QUESTION: Can I get pad permeability and wafer tilt from pressure readings alone?

I am working through an exercise on a model non-woven pad of the kind used for silicon stock removal. A rigid, non-rotating wafer of radius a = 100 mm is held above the pad, which moves in a straight line at U = 1.0 m/s. The slurry viscosity is μ = 0.001 Pa·s. The porous layer has thickness H = 1.20 mm, with standard uncertainty 0.03 mm, and is sealed below. The wafer has a small tilt, unknown but the same in every run, and the gap narrows in the direction of pad motion.

These are the pressures above ambient at the wafer centre for four central gaps h. The values are made up for the exercise and rounded as gauge readings would be:

h = 20 µm: p = 10.2 kPa
h = 30 µm: p = 6.12 kPa
h = 40 µm: p = 3.53 kPa
h = 50 µm: p = 2.04 kPa

Each pressure has an independent relative standard uncertainty of 1 %, each gap an independent one of 0.2 µm. What are the permeability k and the tilt, how uncertain are they, and how much support does the pad cost me?

ANSWER:

Yes. The shape of the curve p(h) gives k, and its height gives the tilt.

1. The model

Take a Newtonian, incompressible slurry in steady flow without inertia, a rigid saturated pad, no wafer–pad contact, and H ≪ a. Neglect interface slip: the liquid at the pad surface moves with the pad, and the liquid at the wafer is at rest.

Per unit width, the gap then carries

q_gap = −(h³/12μ) ∇p + hU/2,

where U points along x. Since the layer is thin and sealed below, the pressure is uniform through its depth to leading order in H/a. Darcy's law gives the lateral flow in the pad:

q_pad = −(kH/μ) ∇p + φHU.

Here φ is the porosity. The last term is liquid carried along in the pores. It is uniform, so it drops out of the flow balance. Liquid leaving the gap can go only into the pad, so the sum of the two flows has zero divergence:

∇·[(h³/12 + kH) ∇p] = (μU/2) ∂h/∂x.

Write the local gap as h − τx, where h is now the central gap and τ the tilt in radians. To first order in τ, the bracket keeps its central value and

∇²p = −μUτ / [2(h³/12 + kH)].

The exposed pad outside the wafer is at ambient pressure, so p = 0 at r = a. Because ∇²(a² − r²) = −4, the solution is

p(r) = μUτ(a² − r²) / [8(h³/12 + kH)].

At the centre this becomes

p = S/(h³ + K), with K = 12kH and S = (3/2)μUτa².

Setting k = 0 gives S/h³. At fixed gap and tilt, the permeable layer therefore divides the pressure by 1 + K/h³ = 1 + 12kH/h³.

The centre is a good place for the gauge. Reversing τ and mirroring x reverses the sign of p, so the central pressure is odd in τ. The first correction to it is of relative order (τa/h)².

2. The fit

Two unknowns, K and S, face four readings. Put zᵢ = hᵢ³ and minimise the sum of squares of

rᵢ = ln pᵢ + ln(zᵢ + K) − ln S,

with p, z, K and S expressed in fixed units. The derivative with respect to ln S makes the rᵢ sum to zero, so ln S is the mean of ln[pᵢ(zᵢ + K)]. With gᵢ = 1/(zᵢ + K) and mean ḡ, the derivative with respect to K then gives

Σ(gᵢ − ḡ) ln[pᵢ(zᵢ + K)] = 0.

Solving this one equation numerically gives

K = 2.14 × 10⁴ µm³
S = 2.99 × 10⁻¹⁰ N·m

The fitted pressures are 10.2, 6.18, 3.50 and 2.04 kPa, in order of increasing gap. Every residual is smaller than the combined standard uncertainty of its reading, so these data give no reason to reject the model.

The central gap h is varied in the plot, while K and S keep their fitted values. The fitted curve passes close to all four readings. The curve for an impermeable pad with the same S lies far above it at narrow gaps and approaches it as the gap widens.

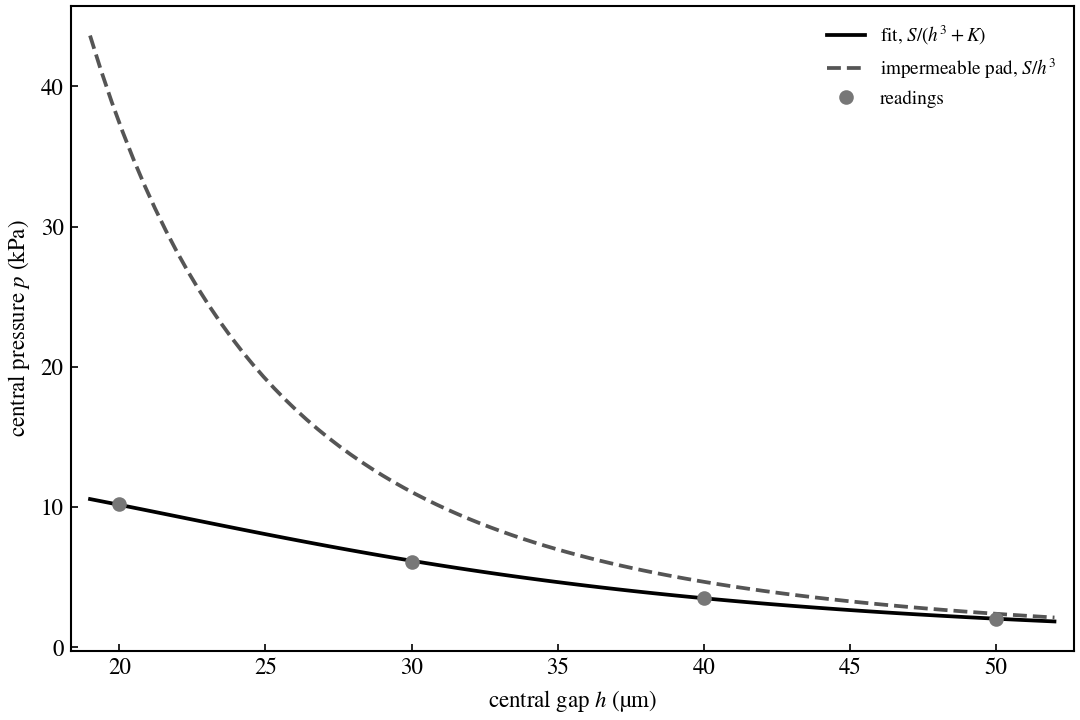

The parameters follow:

k = K/(12H) = 1.49 µm²
τ = 2S/(3μUa²) = 2.00 × 10⁻⁵ rad

As a check on the small-tilt premise, τa/h is 0.10 at the narrowest gap.

3. How the errors carry through

Let εᵢ be a small error in ln pᵢ. An error δhᵢ in a gap acts in the same way, with εᵢ = 3hᵢ²gᵢ δhᵢ. Each residual changes by εᵢ + gᵢ δK − δ(ln S). Put this into the two minimum conditions and drop products of residuals and errors:

δK = −Σ(gᵢ − ḡ)εᵢ / D, with D = Σ(gᵢ − ḡ)²
δ(ln S) = ε̄ + ḡ δK

where ε̄ is the mean of the εᵢ. For independent errors, the variance of each reading's εᵢ is

uᵢ² = σ_p² + (3hᵢ²gᵢσ_h)²,

where σ_p is the relative pressure uncertainty and σ_h the gap uncertainty. Hence

σ_K² = Σ(gᵢ − ḡ)²uᵢ² / D²
σ_lnS² = Σ[1/4 − ḡ(gᵢ − ḡ)/D]²uᵢ²

The numbers are σ_K/K = 3.1 % and σ_lnS = 1.5 %. The thickness error is independent of these, so its relative square adds to that of K:

k = 1.49 ± 0.06 µm²

The tilt has a relative standard uncertainty of 1.5 % if μ, U and a are taken as exact.

Two shared errors behave differently:

• Pressure gain. A common factor on all pressures makes all εᵢ equal. Since Σ(gᵢ − ḡ) = 0, K does not move. The whole error goes into S, and so into τ.

• Gap zero. Suppose every stated gap is too large by 1 µm. Then εᵢ = 3hᵢ²gᵢ × 1 µm. The part common to all four readings cancels from K, which comes out too high by 2.0 %. The tilt comes out too high by 5.9 %. The zero of the gap scale therefore matters more for the tilt than for the permeability.

The formula for σ_K also tells you which gaps to choose. Multiply gᵢ by K to get K/(hᵢ³ + K). This tends to 0 for every reading if all gaps are very wide, and to 1 if all are very narrow. In both limits the differences that make up D disappear, and σ_K/K grows without bound at fixed relative reading errors. You need gaps over which K/(hᵢ³ + K) varies widely; in your set it runs from 0.73 to 0.15.

4. The lost support

The factor dividing the pressure, 1 + K/h³, is

h = 20 µm: 3.68
h = 30 µm: 1.79
h = 40 µm: 1.33
h = 50 µm: 1.17

For a specified gap its standard uncertainty is σ_K/h³, or 0.024 at 30 µm.

Integrating p(r) over the wafer gives a load of πa²/2 times the central pressure, so the load is divided by the same factor. At 30 µm the film carries 97.0 N. With the same tilt over an impermeable pad it would carry 174 N.